STEADY-STATE NUCLEATION RATE AND THE ZELDOVICH FACTOR

Result. Crystalline clusters in an amorphous phase grow and shrink by single units. For spherical clusters the steady nucleation rate per volume is, to leading order for large critical size n*,

J = N β* Z exp(−W*/kT),  Z = √[W*/(3π kT n*²)].

Here N is the number of nucleation sites per volume, β* the attachment rate (units per time) to one critical cluster, W* the barrier, k Boltzmann's constant and T the temperature.

Conventions and premises
• A cluster of n units costs the work W(n) = a n^(2/3) − n Δμ. The driving force Δμ > 0 is the drop in chemical potential per unit on crystallising.
• The interfacial energy σ is isotropic and independent of size, and each unit has volume v. A sphere of volume nv has area s v^(2/3) n^(2/3) with s = (36π)^(1/3), so a = s σ v^(2/3).
• Attachment occurs at surface sites of area v^(2/3), each at the rate κ. Hence β_n = κ s n^(2/3).
• The reference populations are C_n = N exp[−W(n)/kT]. Detachment rates α_n follow from detailed balance, β_n C_n = α_(n+1) C_(n+1).
• The actual populations f_n are steady, with f_1 = C_1. Clusters that reach a size M > n* are removed and counted as nuclei, so f_M = 0.

PROBLEM 1. The barrier and its curvature

Find the critical size, the barrier and the second derivative of W at the top.

Answer. n* = [2a/(3Δμ)]³, W* = n*Δμ/2 = 16πσ³v²/(3Δμ²), W''(n*) = −2W*/(3n*²).

Solution. Treat n as continuous. The condition W'(n) = (2/3) a n^(−1/3) − Δμ = 0 gives n*. It also gives a = (3/2) Δμ n*^(1/3), so that

W* = (3/2) n*Δμ − n*Δμ = n*Δμ/2.

Inserting n* and a = s σ v^(2/3), with s³ = 36π, yields

W* = 4a³/(27Δμ²) = 16πσ³v²/(3Δμ²).

The second derivative is W''(n) = −(2/9) a n^(−4/3). At n* it equals −Δμ/(3n*) = −2W*/(3n*²). It is negative, so n* is a maximum.

With x = n/n* the work takes the form used below:

W(n) = W* g(x),  g(x) = 3x^(2/3) − 2x.

PROBLEM 2. The flux through the chain

Find the steady flux J from size 1 to size M.

Answer. J = 1 / Σ 1/(β_n C_n), with the sum running from n = 1 to M − 1.

Solution. The net flux from n to n + 1 is

J_n = β_n f_n − α_(n+1) f_(n+1).

In the steady state the population of each size between 1 and M is constant, so what enters from below leaves above, and all J_n equal one value J. Detailed balance replaces α_(n+1) by β_n C_n/C_(n+1):

J = β_n C_n [f_n/C_n − f_(n+1)/C_(n+1)].

Divide by β_n C_n and add the equations from n = 1 to M − 1. The brackets telescope:

J Σ 1/(β_n C_n) = f_1/C_1 − f_M/C_M = 1 − 0 = 1.

Each link thus acts as a resistance 1/(β_n C_n), and the links are in series.

PROBLEM 3. The Zeldovich factor

Evaluate the sum for large n* at fixed a/kT, with M/n* tending to a fixed value X > 1.

Answer. Σ 1/(β_n C_n) → exp(W*/kT)/(N β* Z), in the sense that the ratio of the two sides tends to 1. This gives the rate stated at the head.

Solution. Put w = W*/kT. Problem 1 gives w = (a/3kT) n*^(2/3), so w grows with n*. The terms of the sum are

h(n) = 1/(β_n C_n) = x^(−2/3) exp[w g(x)]/(N β*).

Step 1: the integral. Let h* = h(n*) = exp(w)/(N β*). Then

∫ h dn = n* h* ∫ x^(−2/3) exp{w[g(x) − 1]} dx,

with n from 1 to M. The function g has its single maximum at x = 1, where g = 1 and g'' = −2/3. The factor x^(−2/3) is integrable at 0 and equals 1 at x = 1. Laplace's method therefore gives √(3π/w) for the x-integral at large w, and

∫ h dn → n* h* √(3π/w) = h*/Z.

Step 2: the sum. On each interval from n to n + 1, h(n) differs from the integral of h by at most the variation of h there. The whole difference between sum and integral is thus at most the total variation of h. The slope of ln h with respect to x is

(2/3x) [3w(x^(2/3) − x) − 1].

Since x^(2/3) − x rises once and then falls, the slope changes sign at most twice: h falls, rises and falls again. Its total variation is at most h(1) + 2h_max, where h_max is the peak near x = 1.

As w grows, the peak moves to x = 1 and h_max/h* tends to 1. The ratio h(1)/h* = n*^(2/3) exp[(a − Δμ)/kT − w] tends to 0, because w grows as n*^(2/3). The difference is therefore bounded by a fixed multiple of h*, while the integral is h*/Z. Since

Z = √[a/(9π kT)] n*^(−2/3) → 0,

the relative difference vanishes and the sum tends to h*/Z. Its reciprocal is J = N β* Z exp(−W*/kT).

Consequence. The one-way attachment flux at the critical size, taken with the reference population, is β* N exp(−W*/kT). The net flux is Z times this.

PROBLEM 4. The effect of interfacial energy

Find how J depends on σ at fixed T, Δμ, v, N and κ.

Answer. J ∝ σ^(1/2) exp(−W*/kT) with W* ∝ σ³, hence d ln J/d ln σ = 1/2 − 3W*/kT.

Solution. Problem 1 gives n* ∝ σ³ and W* ∝ σ³. The attachment rate β* = κ s n*^(2/3) then scales as σ². The Zeldovich factor scales as √W*/n* ∝ σ^(−3/2). Their product scales as σ^(1/2). Differentiating ln J = (1/2) ln σ − W*/kT + constant gives the slope. Between two interfacial energies σ₁ and σ₂,

J(σ₂)/J(σ₁) = √(σ₂/σ₁) exp{−[W*(σ₁)/kT] [(σ₂/σ₁)³ − 1]}.

PROBLEM 5. A model Ag-In-Sb-Te layer with a high interfacial energy

An amorphous cube of edge 20 nm is held at 500 K. It is a model of an Ag-In-Sb-Te memory element in which one unit is one average atom. The assumed parameters are:
• unit volume v = 0.03 nm³
• driving force Δμ = 50 meV per unit
• attachment rate per surface site κ = 10⁹ s⁻¹
• one nucleation site per unit, N = 1/v
• removal size M = 200
• high interfacial energy σ = 0.10 J/m², compared with a lower value of 0.08 J/m²

Find the nucleation rate and the mean time to the first nucleus for both values of σ.

Answer. The rate is 1.30 × 10²³ m⁻³ s⁻¹ for the high interfacial energy and 1.90 × 10³⁰ m⁻³ s⁻¹ for the lower one. The mean times are 0.962 s and 6.57 × 10⁻⁸ s. These are results of the model, not of a particular alloy.

Solution. Problem 1 gives n* and W*, the attachment law gives β*, and Problem 3 gives Z and J.

High interfacial energy, σ = 0.10 J/m²:
  n* = 58.7
  W* = 1.47 eV, W*/kT = 34.0
  β* = 7.30 × 10¹⁰ s⁻¹
  Z = 0.0324
  J = 1.30 × 10²³ m⁻³ s⁻¹

Lower interfacial energy, σ = 0.08 J/m²:
  n* = 30.0
  W* = 0.751 eV, W*/kT = 17.4
  β* = 4.67 × 10¹⁰ s⁻¹
  Z = 0.0453
  J = 1.90 × 10³⁰ m⁻³ s⁻¹

Check against the chain. The sum of Problem 2, evaluated term by term, gives a rate that is 0.9958 times the closed formula for the high σ and 0.9915 times for the lower σ.

Time to the first nucleus. Assume that nuclei form independently and at the steady rate from the start. Their number in the volume L³ is then Poisson distributed, and the mean time to the first is 1/(J L³). This gives the two times in the answer.

Sensitivity. At the high interfacial energy the slope d ln J/d ln σ is −102. A further rise of σ by a factor of 1.01 multiplies J by 0.358. The high interfacial energy thus lowers the rate through the exponential of W*, which outweighs the factor σ^(1/2) from β* and Z.

The sensitivity to σ is plotted with T = 500 K, Δμ = 50 meV, v = 0.03 nm³, κ = 10⁹ s⁻¹ and N = 1/v held fixed. From the lower to the high interfacial energy the closed formula falls by a factor of 1.46 × 10⁷. The factor σ^(1/2) alone, drawn from the rate at the lower σ, would raise J slightly.

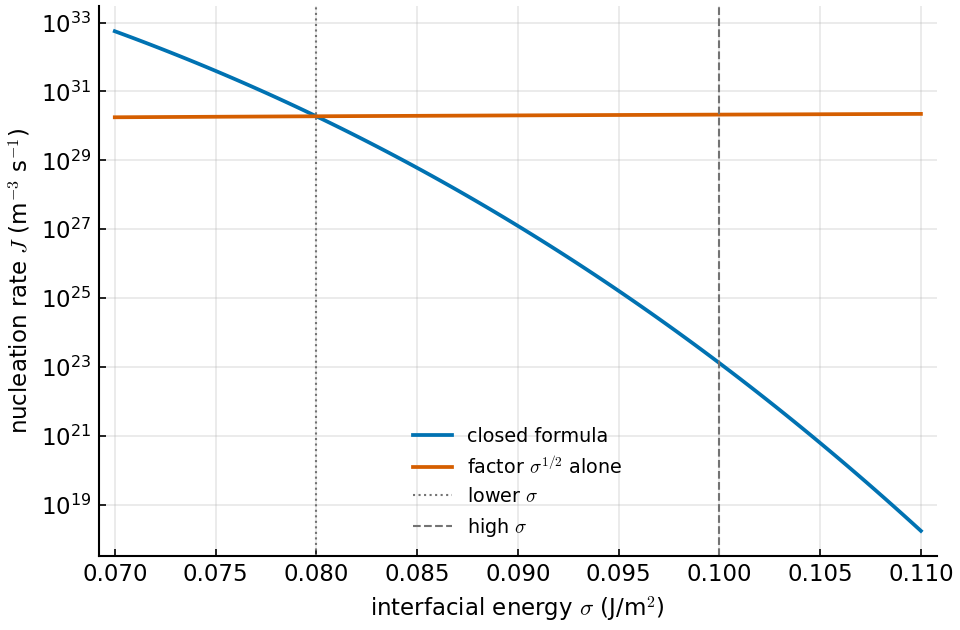

